\textbf{Student:} An Sb beam enters Si at the energy where nuclear stopping peaks. If I double the energy, each collision can transfer twice as much. The stopping must go up.

\textbf{Lecturer:} The largest transfer doubles, but stopping weighs each transfer by its cross section. Take elastic binary collisions with Si atoms at rest, and leave out electronic losses. The ion has energy $E$, mass $M_1$ and atomic number $Z_1$; the target atom has $M_2$ and $Z_2$. The transfer $T$ runs from 0 to $T_{\max}=4M_1M_2E/(M_1+M_2)^2$. In SI units, with screening length $a$,
\begin{equation}
d\sigma=\pi a^2\,\frac{f(\sqrt t)\,dt}{2t^{3/2}},\qquad t=\varepsilon^2\frac{T}{T_{\max}},\qquad
\varepsilon=\frac{E}{E_L},\qquad E_L=\frac{M_1+M_2}{M_2}\,\frac{Z_1Z_2e^2}{4\pi\varepsilon_0a}.
\end{equation}
Let $f$ be positive, differentiable for $x>0$ and integrable at $x=0$. With $x=\sqrt t$, the stopping cross section per atom, $S=\int T\,d\sigma$, becomes
\begin{equation}
S=\frac{aZ_1Z_2e^2}{\varepsilon_0}\,\frac{M_1}{M_1+M_2}\,s_n(\varepsilon),\qquad
s_n(\varepsilon)=\frac1\varepsilon\int_0^\varepsilon f(x)\,dx.
\label{eq:stop}
\end{equation}
So $s_n$ is the mean of $f$ between 0 and $\varepsilon$. Multiply by $\varepsilon$ and differentiate:
\begin{equation}
f(x)=\frac{d}{dx}\bigl[x\,s_n(x)\bigr],\qquad
\frac{d\ln s_n}{d\ln\varepsilon}=\frac{f(\varepsilon)}{s_n(\varepsilon)}-1.
\label{eq:slope}
\end{equation}
At an interior maximum the slope vanishes, hence $f(\varepsilon_*)=s_n(\varepsilon_*)$.

\textbf{Student:} Then the stopping should peak where $f$ peaks.

\textbf{Lecturer:} Suppose $f$ rises up to its own peak. There its edge value exceeds its mean, so $s_n$ is still climbing. It stops climbing when the falling $f$ meets the mean.

\textbf{Student:} Fine. Predict my doubled energy without computing an integral.

\textbf{Lecturer:} You start at the maximum, so the first-order effect is zero. For the size, differentiate the slope in (\ref{eq:slope}) once more at $\varepsilon_*$:
\begin{equation}
\left.\frac{d^2\ln s_n}{d(\ln\varepsilon)^2}\right|_{*}=\frac{\varepsilon_*f'(\varepsilon_*)}{f(\varepsilon_*)}\equiv-\kappa,
\qquad
\frac{s_n(r\varepsilon_*)}{s_n(\varepsilon_*)}\approx e^{-\kappa(\ln r)^2/2}.
\label{eq:curv}
\end{equation}
With $f$ falling at the crossing, $\kappa>0$. Stopping drops, and to this order halving the energy costs as much as doubling it.

\textbf{Student:} Now keep the energy and use a heavier Sb isotope. That raises $E_L$ and lowers $\varepsilon$, so we slide off the peak and lose stopping.

\textbf{Lecturer:} The slide costs nothing at first order. The mass factor in (\ref{eq:stop}) does change at first order, so with $a$ and $f$ fixed
\begin{equation}
\frac{\delta S}{S}\approx\frac{M_2}{M_1+M_2}\,\frac{\delta M_1}{M_1}>0.
\end{equation}
The peak energy $E_*=\varepsilon_*E_L$ also moves up, by the fraction $\delta M_1/(M_1+M_2)$.

\textbf{Student:} And a larger screening length?

\textbf{Lecturer:} The peak height scales as $a$ and its energy as $1/a$. At the old peak energy, stopping gains the factor in $a$, less the second-order loss in (\ref{eq:curv}).

\textbf{Student:} Signs are cheap. Show me numbers.

\textbf{Lecturer:} We need a model. Assume
\begin{equation}
f(x)=\frac{\lambda x^{1/3}}{1+2\lambda x^{4/3}},\qquad
s_n(\varepsilon)=\frac{3}{8\varepsilon}\ln\bigl(1+2\lambda\varepsilon^{4/3}\bigr),
\end{equation}
with assumed $\lambda=1.3$ and assumed $a=0.011$~nm. Put $u=2\lambda\varepsilon^{4/3}$. The condition $f=s_n$ becomes
\begin{equation}
h(u)=\frac{u}{1+u}-\frac34\ln(1+u)=0,\qquad
h'(u)=\frac{1-3u}{4(1+u)^2}.
\end{equation}

\textbf{Student:} Could that have several roots?

\textbf{Lecturer:} From $h(0)=0$, $h$ rises until $u=1/3$, then falls without bound. It has one positive root, where the slope of $s_n$ turns from positive to negative: a single maximum. Numerically $u_*=0.833$, $\varepsilon_*=0.426$ and
\begin{equation}
\kappa=\frac{3u_*-1}{3(1+u_*)}=0.273.
\end{equation}
For $Z_1=51$, $Z_2=14$, $M_1=121$~u and $M_2=28$~u, the model peak lies at $E_*=212$~keV, with $S_*=61.6$~eV\,nm$^2$. Now change one condition at a time.

\emph{Beam energy.} The curvature estimate gives a loss of 6.34\% for either doubling or halving. The full formula gives 6.67\% for doubling and 5.73\% for halving.

Compare the edge value $f(\varepsilon)$ with the mean $s_n(\varepsilon)$, both plotted against the reduced energy for $\lambda=1.3$. The falling $f$ meets the mean at the broad maximum of $s_n$, at $\varepsilon_*=0.426$, well above the energy where $f$ itself peaks. At $2\varepsilon_*$, your doubled energy, $f$ lies below the mean and $s_n$ is falling.

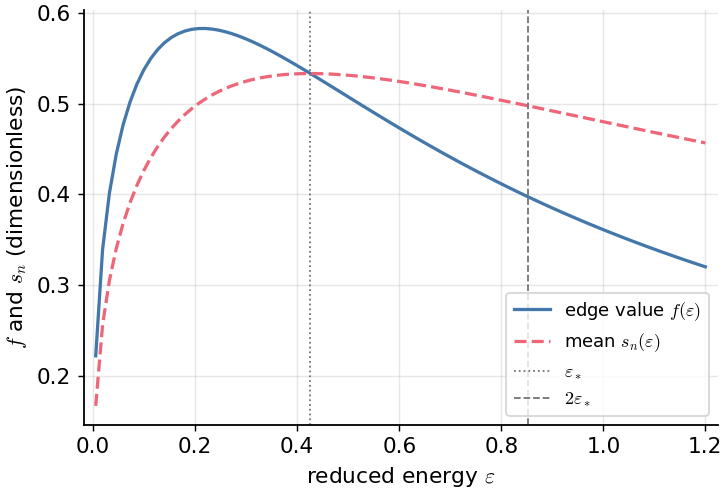

\emph{Isotope.} Going to $M_1=123$~u moves the peak energy up by 1.34\%. At the old peak energy, the estimate for the stopping is a gain of 0.311\%; the full formula gives 0.304\%.

\emph{Screening length.} Multiplying $a$ by 1.1 lowers the peak energy by 9.09\%. At the old peak energy, stopping is multiplied by 1.099 in the estimate and by 1.099 in the full formula.

\textbf{Student:} So my doubled energy loses stopping, while my heavier isotope gains it, although both move $\varepsilon$ off the maximum.

\textbf{Lecturer:} Yes. The energy enters $S$ through $\varepsilon$ alone, where the maximum removes the first-order effect. The mass also enters through the prefactor, which keeps its first-order effect.